# Condensation energy and the thermodynamic critical field

Below its transition temperature $T_c$ and in zero field, a superconductor has a lower free energy than its normal state. The difference per unit volume is the **condensation energy**. The problems below obtain it from the magnetisation curve, in SI units and under four premises.

- The sample is long, has a uniform cross-section and lies parallel to a uniform applied field $H\ge 0$. End effects are dropped, so the demagnetising factor is zero.
- The temperature $T<T_c$ and the sample volume $V$ are held fixed. Free energies written in lower case are per unit volume.
- The local flux density is $b$, and $B=\langle b\rangle$ is its average over the cross-section. The magnetisation $M$ is defined by $B=\mu_0(H+M)$, so screening currents count as magnetisation.
- The normal state is non-magnetic: it has $M=0$ at every field.

## Problem 1. Which free energy is lowest at fixed field?

The sample, of cross-section $S$ and length $\ell$, fills the length of a long, resistance-free solenoid with $N$ turns and cross-section $S_c$. Find the work done by the current source. Construct the potential that is lowest in equilibrium at fixed $T$ and $H$, and express it through $b$.

**Solution.** A current $I$ produces $H=NI/\ell$. Between sample and winding the flux density is $\mu_0H$, so the flux through one turn is $\Phi=\mu_0(S_cH+SM)$. By Faraday's law the source does the work

$$\delta W=NI\,d\Phi=d\left(\tfrac12\mu_0H^2S_c\ell\right)+V\mu_0H\,dM .$$

The first term is the change in the energy of the empty coil and does not depend on the state of the sample. Let $Vf$ be the Helmholtz free energy of sample and field together, with the empty-coil energy subtracted. The second law at fixed temperature then reads $df\le\mu_0H\,dM$, with equality for a reversible change.

> **Predict.** At fixed $H$ the source still does work when $M$ changes. What must you subtract from $f$ to get a quantity that cannot increase?

Subtract $\mu_0HM$. This defines the Gibbs free energy density:

$$g=f-\mu_0HM,\qquad dg\le-\mu_0M\,dH. \tag{1}$$

At fixed $H$ we have $dg\le0$, so equilibrium is the state of lowest $g$. Along a sequence of equilibrium states the equality holds:

$$\left(\frac{\partial g}{\partial H}\right)_T=-\mu_0M. \tag{2}$$

For the local form, let $f_m$ be the mean free energy density of the material, including the kinetic energy of its currents. Adding the field energy and removing the empty-coil part gives $f=f_m+\langle b^2\rangle/2\mu_0-\mu_0H^2/2$. Subtracting $\mu_0HM=H(B-\mu_0H)$ completes a square:

$$g=f_m+\frac{\langle(b-\mu_0H)^2\rangle}{2\mu_0}. \tag{3}$$

## Problem 2. What does it cost to expel the field?

(a) Find how $g$ depends on $H$ in the normal state and in the Meissner state, which has $B=0$.

(b) Check the result on a slab $|x|<d/2$ with its faces parallel to the field, which points along $z$. Use the London equation $b''=b/\lambda^2$ with a field-independent penetration depth $\lambda$. The current density obeys $\mu_0j_y=-db/dx$ and has the kinetic energy density $\mu_0\lambda^2j_y^2/2$.

> **Predict.** Does the field raise or lower the free energy of the superconductor? Use the sign in (2).

**Solution.** (a) In the normal state $M=0$, so $g_n$ does not depend on $H$. In the Meissner state $B=0$ means $M=-H$. Integrating (2) gives

$$g_s(T,H)=g_s(T,0)+\tfrac12\mu_0H^2\qquad\text{(Meissner state)}. \tag{4}$$

The field raises the free energy of the superconductor and leaves that of the normal state unchanged.

(b) Put $y=x/\lambda$ and $a=d/2\lambda$. The solution with $b=\mu_0H$ on both faces is $b=\mu_0H\cosh y/\cosh a$. Averaging it over the slab gives

$$M=-H\left(1-\frac{\tanh a}{a}\right).$$

Now find the energy from (3), without using (2). The field term and the kinetic term add up to

$$\frac{\mu_0H^2}{2}\left[\left(\frac{\cosh y}{\cosh a}-1\right)^2+\frac{\sinh^2y}{\cosh^2a}\right]=\frac{\mu_0H^2}{2}\left[1-\frac{2\cosh y}{\cosh a}+\frac{\cosh2y}{\cosh^2a}\right].$$

Over $-a<y<a$ the three terms in the last bracket average to $1$, $-2\tanh a/a$ and $\tanh a/a$. Hence

$$g_s(T,H)-g_s(T,0)=\frac{\mu_0H^2}{2}\left(1-\frac{\tanh a}{a}\right).$$

Integrating $-\mu_0M$ over $H$ gives the same expression, as (2) requires. It falls short of (4) by the fraction $\tanh a/a$, which is less than $2\lambda/d$. Equation (4) is therefore the limit $d/\lambda\to\infty$, and a sample treated in this limit is called **bulk** below.

## Problem 3. At what field does the normal state win?

Call a bulk sample **type I** if its equilibrium state at each field is either the Meissner state or the normal state. Write the condensation energy as

$$u(T)=g_n(T)-g_s(T,0)>0 .$$

Find the field at which the sample changes state, and the area under the curve of $-\mu_0M$ against $H$.

**Solution.** The Meissner state starts a distance $u$ below the normal state and rises according to (4):

$$g_s(T,H)-g_n(T)=-u+\tfrac12\mu_0H^2 .$$

The two free energies cross at the field $H_c$ that satisfies

$$\boxed{\,u(T)=g_n(T)-g_s(T,0)=\tfrac12\mu_0H_c^2(T)\,} \tag{5}$$

This $H_c$ is the **thermodynamic critical field**. In terms of it,

$$g_s(T,H)-g_n(T)=\tfrac12\mu_0\left(H^2-H_c^2\right), \tag{6}$$

so the Meissner state is the equilibrium state below $H_c$ and the normal state is the equilibrium state above it.

> **Predict.** The equilibrium $g$ is continuous at $H_c$. Is its slope continuous too? What does your answer imply for $M$?

The slope drops from $\mu_0H_c$ to zero. By (2), $M$ jumps from $-H_c$ to zero, and the transition is of first order. The curve of $-\mu_0M$ against $H$ is thus a triangle with base $H_c$ and height $\mu_0H_c$. Its area is $\mu_0H_c^2/2$, which is the condensation energy.

## Problem 4. What survives when flux enters gradually?

A bulk **type II** sample is in the Meissner state up to a field $H_{c1}$ and is normal above a higher field $H_{c2}$. Between the two it is in a mixed state that admits part of the flux, so that $-H<M<0$.

(a) Relate its equilibrium magnetisation curve to $u$.

(b) Take (5) as the definition of $H_c$, and place $H_c$ relative to $H_{c1}$ and $H_{c2}$.

(c) Evaluate $H_c$ for a model in which $-M$ falls along a straight line from $H_{c1}$ to zero across the mixed state. The assumed values of $\mu_0H_{c1}$ and $\mu_0H_{c2}$ are 20 mT and 500 mT.

> **Predict.** Which of (2) and (4) can you still use in the mixed state?

**Solution.** (a) Equation (4) needed $M=-H$, so it holds up to $H_{c1}$ and stops there. Equation (2) needed equilibrium and holds in the mixed state too.

Choose a field $H^*$ at which the sample is normal, and split the range from $0$ to $H^*$ at each phase transition. On each piece, (2) says that the integral of $-\mu_0M$ equals the change in $g$. Two phases that coexist have equal $g$, so the values at the inner end points cancel in the sum, even where $M$ jumps. What remains is $g_n(T)-g_s(T,0)$:

$$\boxed{\,\mathcal A\equiv\int_0^{H^*}(-\mu_0M)\,dH=u=\tfrac12\mu_0H_c^2\,} \tag{7}$$

This **area rule** makes no use of the shape of the reversible curve. It holds for type I and type II alike.

(b) The Meissner range contributes $\mu_0H_{c1}^2/2$ to the area, and the mixed state adds a positive amount. Hence $H_c>H_{c1}$. Since $-M<H$ in the mixed state, the whole area is less than $\mu_0H_{c2}^2/2$. Together these give

$$H_{c1}<H_c<H_{c2}.$$

A type II sample at $H=H_c$ is therefore in the mixed state. Its free energy still lies below $g_n$, by the area under the curve between $H_c$ and $H_{c2}$.

(c) In the mixed state of the model,

$$-M=H_{c1}\,\frac{H_{c2}-H}{H_{c2}-H_{c1}} .$$

The whole curve is a triangle with base $H_{c2}$ and height $\mu_0H_{c1}$. For this shape (7) gives

$$u=\tfrac12\mu_0H_{c1}H_{c2},\qquad H_c=\sqrt{H_{c1}H_{c2}} .$$

For the model, $\mu_0H_c$ is 100 mT and $u$ is 3.98 kJ/m³. The Meissner range supplies the fraction $H_{c1}/H_{c2}$ of the area, which is 4.0 %. The mixed state supplies the rest.

The magnetisation, as $-M/H_c$, is plotted against $H/H_c$ for this model and for a type I sample with the same $\mu_0H_c$ of 100 mT. The type I curve rises until $H_c$ and then drops to zero, while the type II curve turns over at $H_{c1}/H_c$ = 0.20 and reaches zero only at $H_{c2}/H_c$ = 5.0. The tall, narrow triangle and the low, wide one enclose the same area, as (7) requires.

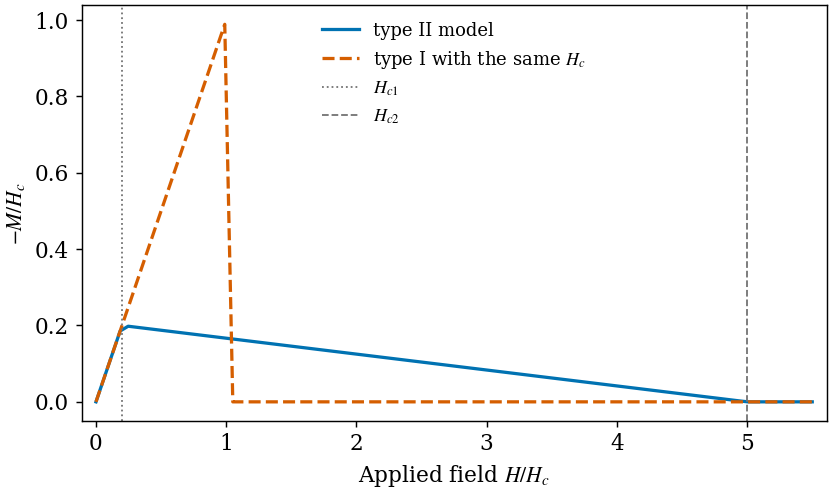

## Problem 5. Does the rule hold for a curve computed from the currents?

Return to the slab, now with $d\ll\lambda$, and work to leading order in $d/\lambda$. Assume a real Ginzburg–Landau order parameter $\psi$ that is uniform across the slab and scaled to equal $1$ in zero field. With $\lambda$ the zero-field penetration depth and $b=dA_y/dx$, the model is

$$f_m=g_n+u\left(\psi^4-2\psi^2\right)+\frac{\psi^2\langle A_y^2\rangle}{2\mu_0\lambda^2},\qquad j_y=-\frac{\psi^2A_y}{\mu_0\lambda^2}.$$

In zero field its minimum is $g_n-u$, at $\psi=1$. The slab carries no net current. Find $M(H)$ from the currents, and integrate it.

> **Predict.** This slab expels a small part of the flux. Will it turn normal below $H_c$ or above it?

**Solution.** To leading order $b=\mu_0H$. The vector potential that gives no net current is then $A_y=\mu_0Hx$, and $j_y=-\psi^2Hx/\lambda^2$. Integrating $\mu_0j_y=-db/dx$ with $b=\mu_0H$ on the faces gives the first correction to the field. Its average follows from $\langle x^2\rangle=d^2/12$:

$$b-\mu_0H=\frac{\mu_0\psi^2H}{2\lambda^2}\left(x^2-\frac{d^2}{4}\right),\qquad M=-\frac{\psi^2d^2}{12\lambda^2}\,H .$$

The kinetic term in $f_m$ is $\mu_0\psi^2H^2d^2/24\lambda^2$. The field term of (3) is $\psi^2d^2/10\lambda^2$ times this, so it drops out at leading order. Using (5) to introduce $H_c$, we get

$$g-g_n=u\left[\psi^4-2\left(1-\frac{H^2}{H_f^2}\right)\psi^2\right],\qquad H_f=\sqrt{24}\,\frac{\lambda}{d}\,H_c .$$

The minimum lies at $\psi^2=1-H^2/H_f^2$ below $H_f$ and at $\psi=0$ above it. The slab turns normal continuously at $H_f$, which exceeds $H_c$ because $d\ll\lambda$. Below $H_f$,

$$-M=\frac{d^2}{12\lambda^2}\,H\left(1-\frac{H^2}{H_f^2}\right).$$

This curve peaks at $H=H_f/\sqrt3$, where $-M=(\sqrt2/9)(d/\lambda)H_c$. At an assumed ratio $d/\lambda$ of 0.2, the model has $H_f/H_c$ equal to 24.5 and a peak value of $-M/H_c$ equal to 0.0314.

> **Predict.** Halve the thickness. What happens to the width of the curve, to its height and to its area?

The width doubles, the height halves, and the area stays the same:

$$\mathcal A=\frac{\mu_0d^2}{12\lambda^2}\left(\frac{H_f^2}{2}-\frac{H_f^2}{4}\right)=\frac{\mu_0d^2H_f^2}{48\lambda^2}=\tfrac12\mu_0H_c^2 .$$

The magnetisation computed from the currents reproduces (7). The field at which superconductivity ends depends on the thickness, while the area is fixed by $u$.

## Problem 6. What if the sweep is irreversible?

A sample starts in equilibrium at zero field. The field is raised to $H^*$, where the sample is normal, and then lowered to zero. Let $\mathcal A_\uparrow$ and $\mathcal A_\downarrow$ be the integrals of $-\mu_0M$ from $0$ to $H^*$ on the rising and falling branches. What do they tell you about $u$?

> **Predict.** Go back to the inequality in (1). Which branch can overestimate the condensation energy?

**Solution.** On the rising branch, integrating (1) gives $g_n-g_s(T,0)\le\mathcal A_\uparrow$.

The falling branch ends in a zero-field state with some free energy density $g_{\rm end}$. The integration now runs from $H^*$ to $0$, so (1) gives $g_{\rm end}-g_n\le-\mathcal A_\downarrow$. Equilibrium has the lowest $g$, so $g_{\rm end}\ge g_s(T,0)$, and therefore $\mathcal A_\downarrow\le g_n-g_{\rm end}\le u$. The two branches bracket the condensation energy:

$$\mathcal A_\downarrow\le u\le\mathcal A_\uparrow . \tag{8}$$

If the sample returns to its initial state, the net work per unit volume is

$$\oint\mu_0H\,dM=-\oint\mu_0M\,dH=\mathcal A_\uparrow-\mathcal A_\downarrow . \tag{9}$$

By the first law this work leaves the sample as heat. When the two branches coincide, no heat is left over from the cycle and (8) reduces to the area rule.

## Problem 7. The condensation energy of a model rod

A model superconductor has an assumed thermodynamic critical field $\mu_0H_c(0)$ of 80 mT. A rod of radius 1 mm and length 100 mm lies along the field. Treat it as long and bulk, in the limit $T\to0$.

(a) Find the condensation energy per unit volume and for the whole rod.

(b) Taking the response to be type I, follow $M$ and $g_s-g_n$ up to $H_c$.

(c) Suppose that in a hypothetical sweep the rod stays in the Meissner state until $\mu_0H$ reaches 90 mT, and on the way down stays normal until 70 mT. Find the two areas and the heat released per cycle.

(d) Find the area under the rod's reversible curve of $-m$ against $\mu_0H$, where $m=MV$ is its magnetic moment.

**Solution.** (a) The critical field $H_c(0)$ is 63.7 kA/m. Equation (5) can be written as

$$u(0)=\frac{[\mu_0H_c(0)]^2}{2\mu_0},$$

which gives **2.55 kJ/m³**. At zero temperature free energy and internal energy coincide, so this is the energy density by which the superconducting ground state lies below the normal state. The rod has a volume of 314 mm³, and its condensation energy $u(0)V$ is 0.800 mJ.

> **Predict.** At half the critical field, how much of the superconductor's advantage in free energy is left?

(b) Three quarters of it is left, because the cost of expelling the field grows as $H^2$. From $M=-H$ and (6):

| $H/H_c$ | $\mu_0H$ (mT) | $M$ (kA/m) | $g_s-g_n$ (kJ/m³) |
|---|---|---|---|
| 0 | 0 | 0 | −2.55 |
| 1/4 | 20 | −15.9 | −2.39 |
| 1/2 | 40 | −31.8 | −1.91 |
| 3/4 | 60 | −47.7 | −1.11 |
| 1, from below | 80 | −63.7 | 0 |

(c) Each branch is a triangle of area $\mu_0H^2/2$, with $H$ the field at which its jump occurs. So $\mathcal A_\uparrow$ is 3.22 kJ/m³ and $\mathcal A_\downarrow$ is 1.95 kJ/m³. They lie above and below $u(0)$, as (8) requires. By (9), each cycle releases the heat $(\mathcal A_\uparrow-\mathcal A_\downarrow)V$, which is 0.400 mJ.

> **Predict.** Does the answer to (d) depend on the type I premise of part (b)?

(d) With a type I response, $-m$ rises linearly to $H_cV$, which is 0.0200 A m², and drops to zero at 80 mT. This triangle has the area 0.800 mJ. By (7), any other reversible curve with the same thermodynamic critical field encloses the same area, so the answer does not depend on that premise. The area is the condensation energy of the model rod: 0.800 mJ in all, or 2.55 kJ/m³.